# Why does a finite extinction ratio cost a factor (r+1)/(r−1) in average power?

> I am planning an on-off-keyed link with a thin-film lithium niobate modulator on silicon. Its extinction is 20 dB, and I want a bit-error rate of 10⁻¹². My notes say that, for a receiver with signal-independent noise, a finite extinction ratio $r=P_1/P_0$ raises the required average power by $(r+1)/(r-1)$ relative to $r\to\infty$. Where does this factor come from, and what does it amount to for my modulator?

## Answer

The bit-error rate fixes the *difference* between the two optical levels. A finite extinction ratio adds a constant background $P_0$ under both levels, which raises the average power and leaves the difference unchanged. The factor follows from this, as shown below.

### Premises and conventions

1. Ones and zeros are equally probable. The pulses are rectangular and fill the bit slot, so the detector receives the power $P_1$ throughout a one and $P_0$ throughout a zero. The average power is therefore
$$\bar P=\frac{P_0+P_1}{2}.$$
2. The extinction ratio is $r=P_1/P_0$ with $1<r<\infty$. In decibels it is $X=10\log_{10}r$. The ideal case $r\to\infty$ means $P_0\to0$.
3. The receiver is linear and free of intersymbol interference. At the decision instant its current is $i=\mathcal R P_k+n$, where $k$ is 0 or 1 and $\mathcal R>0$ is the responsivity.
4. The noise $n$ is Gaussian with zero mean and standard deviation $\sigma$. This $\sigma$ is the same for both levels and depends neither on $\bar P$ nor on $r$.
5. The receiver decides "one" if $i>D$ and "zero" otherwise. The threshold $D$ is set to minimise the bit-error rate for the levels at hand.
6. The same target bit-error rate $B$, with $0<B<1/2$, is required in both cases being compared.

### Step 1: the error rate for a given threshold

Write $I_k=\mathcal R P_k$ for the mean currents. A transmitted one is misread if its current falls below $D$. The probability of that is the Gaussian tail
$$\int_{-\infty}^{D}\frac{e^{-(i-I_1)^2/(2\sigma^2)}}{\sqrt{2\pi}\,\sigma}\,di=\frac12\,\mathrm{erfc}\!\left(\frac{I_1-D}{\sqrt2\,\sigma}\right).$$

A transmitted zero is misread if its current exceeds $D$. By the symmetry of the Gaussian, this has probability $\frac12\mathrm{erfc}[(D-I_0)/(\sqrt2\,\sigma)]$. Each bit value occurs with probability $1/2$, so
$$\mathrm{BER}(D)=\frac14\left[\mathrm{erfc}\!\left(\frac{I_1-D}{\sqrt2\,\sigma}\right)+\mathrm{erfc}\!\left(\frac{D-I_0}{\sqrt2\,\sigma}\right)\right].$$

### Step 2: the best threshold

Since $\mathrm{erfc}'(z)=-(2/\sqrt\pi)\,e^{-z^2}$, differentiation gives
$$\frac{d\,\mathrm{BER}}{dD}=\frac{1}{2\sqrt{2\pi}\,\sigma}\left[e^{-(I_1-D)^2/(2\sigma^2)}-e^{-(D-I_0)^2/(2\sigma^2)}\right].$$

The sign of the bracket is the sign of
$$(D-I_0)^2-(I_1-D)^2=(I_1-I_0)(2D-I_0-I_1).$$

Because $I_1>I_0$, the derivative is negative below the midpoint $D=(I_0+I_1)/2$ and positive above it. The midpoint is therefore the global minimum. Both arguments of erfc are equal there, and the minimum error rate is
$$\mathrm{BER}=\frac12\,\mathrm{erfc}\!\left(\frac{Q}{\sqrt2}\right),\qquad Q=\frac{I_1-I_0}{2\sigma}=\frac{\mathcal R(P_1-P_0)}{2\sigma}.$$

The two levels enter through their difference. A common background shifts both currents and the best threshold by the same amount, and it cancels.

### Step 3: a fixed error rate fixes the level difference

The derivative
$$\frac{d}{dQ}\left[\frac12\,\mathrm{erfc}\!\left(\frac{Q}{\sqrt2}\right)\right]=-\frac{e^{-Q^2/2}}{\sqrt{2\pi}}$$
is negative. As $Q$ runs from 0 to infinity, the error rate falls continuously and strictly from $1/2$ towards 0. Each target $B$ between these limits therefore belongs to one value $Q_B$. The required level difference is
$$\Delta\equiv P_1-P_0=\frac{2\sigma Q_B}{\mathcal R}.$$

By premise 4, $\sigma$ does not change with the levels. Hence $\Delta$ is the same for every extinction ratio.

### Step 4: express the difference through the average power

Insert $P_1=rP_0$ into $2\bar P=P_0+P_1$:
$$P_0=\frac{2\bar P}{r+1},\qquad P_1=\frac{2r\bar P}{r+1}.$$

Subtracting gives
$$\Delta=2\bar P\,\frac{r-1}{r+1}.$$

Equating this to the required difference and solving for the average power yields
$$\bar P(r)=\frac{\sigma Q_B}{\mathcal R}\,\frac{r+1}{r-1}.$$

### Step 5: compare with infinite extinction

As $r\to\infty$, the last fraction tends to 1, so $\bar P(\infty)=\sigma Q_B/\mathcal R$. Dividing the two powers removes the noise, the responsivity and the target error rate:
$$\boxed{\;\delta\equiv\frac{\bar P(r)}{\bar P(\infty)}=\frac{r+1}{r-1}\;}$$

In decibels the penalty is $10\log_{10}\delta$. If the extinction is specified as $X$ in decibels, then $r=10^{X/10}=e^{x}$ with $x=(X/10)\ln10$, and
$$\delta=\frac{e^x+1}{e^x-1}=\coth\frac{x}{2}.$$

### Where the extra power goes

Since $\Delta=(r-1)P_0$ and $\bar P(\infty)=\Delta/2$, the additional average power is
$$\bar P(r)-\bar P(\infty)=\frac{\Delta}{2}\left(\frac{r+1}{r-1}-1\right)=\frac{\Delta}{r-1}=P_0.$$

The penalty pays for the background light, which is present during ones and zeros alike.

### Which power is being compared?

The factor refers to *average* power. The power of a one obeys a different relation:
$$P_1=\frac{r}{r-1}\,\Delta,\qquad \frac{P_1(r)}{P_1(\infty)}=\frac{r}{r-1}.$$

This second factor applies to the continuous laser power feeding the modulator, provided the transmission from laser to detector in the on state is the same in both cases. The laser power is then proportional to $P_1$.

The position along the link does not alter the average-power penalty. Let the path from modulator to detector have a constant power transmission $T$ that is the same for both levels. The powers at the modulator output are then $P_0/T$ and $P_1/T$. Their ratio is still $r$, and the average powers for finite and infinite extinction are both divided by $T$. Their quotient remains $\delta$.

### Numbers for your modulator

I take the 20 dB as the ratio of the two power levels at the detector during the bits, as in premise 2. It corresponds to $r=$ 100. The average-power penalty is

$$\delta=\frac{r+1}{r-1},$$

which evaluates to 1.0202, or 0.0869 dB. No other property of the lithium niobate film or the silicon substrate enters this factor.

The extinction ratio $X$ is varied in the plot, which shows the penalties in average power and in the power of a one, both in decibels, for a fixed target error rate, noise and responsivity. Both curves fall steeply at low extinction and flatten towards zero, with the average-power penalty always the larger. At the 20 dB of your modulator, marked by the vertical line, little is left to gain from a higher extinction.

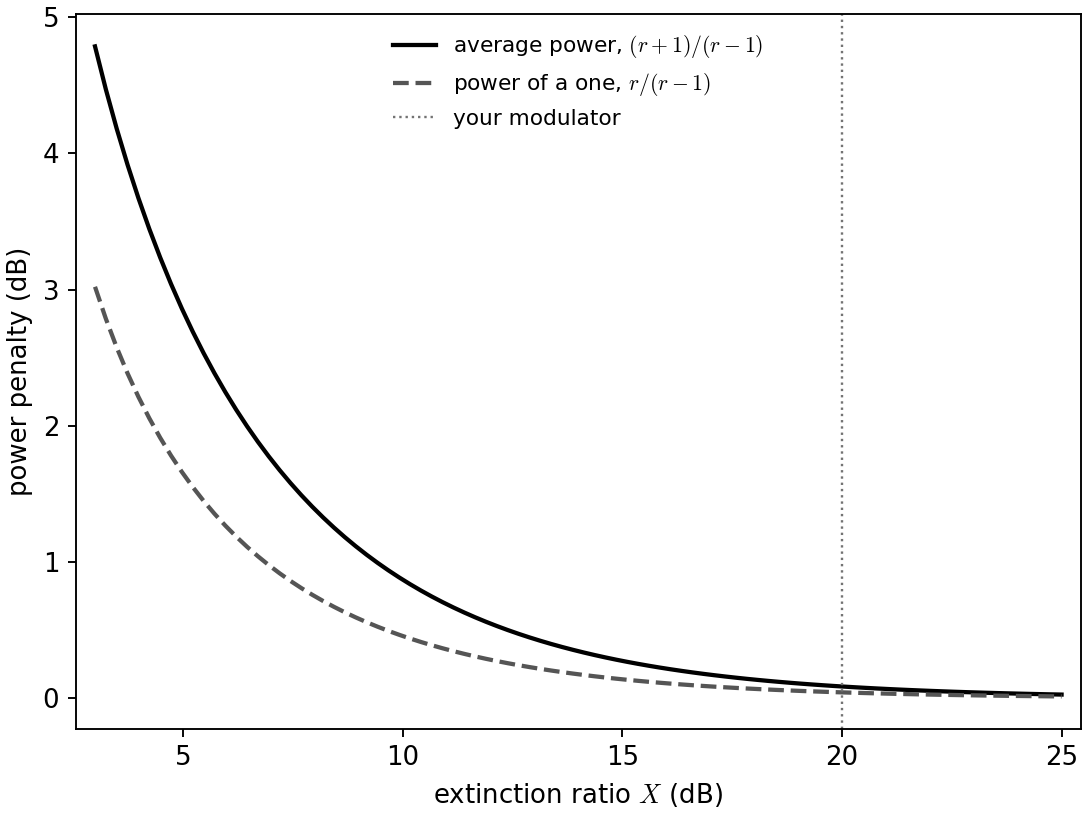

For absolute powers, use a model receiver with an assumed responsivity of 1 A/W and an assumed rms noise current of 1 µA. Your target error rate of 10⁻¹² requires $Q_B=$ 7.034. The formulas above then give:

| Quantity at the detector | Power in µW |
|---|---:|
| Average, infinite extinction, $\bar P(\infty)$ | 7.034 |
| Average, finite extinction, $\bar P(r)$ | 7.177 |
| Zero level, $P_0$ | 0.142 |
| One level, $P_1$ | 14.21 |

The two averages differ by $P_0$, as derived.

You can also see what happens if the link budget omits the penalty. With the average power held at $\bar P(\infty)$, Step 4 gives $Q=Q_B/\delta$, which is 6.895. The error rate becomes 2.69 × 10⁻¹², more than twice your target. Raising the average power by 0.0869 dB restores the target.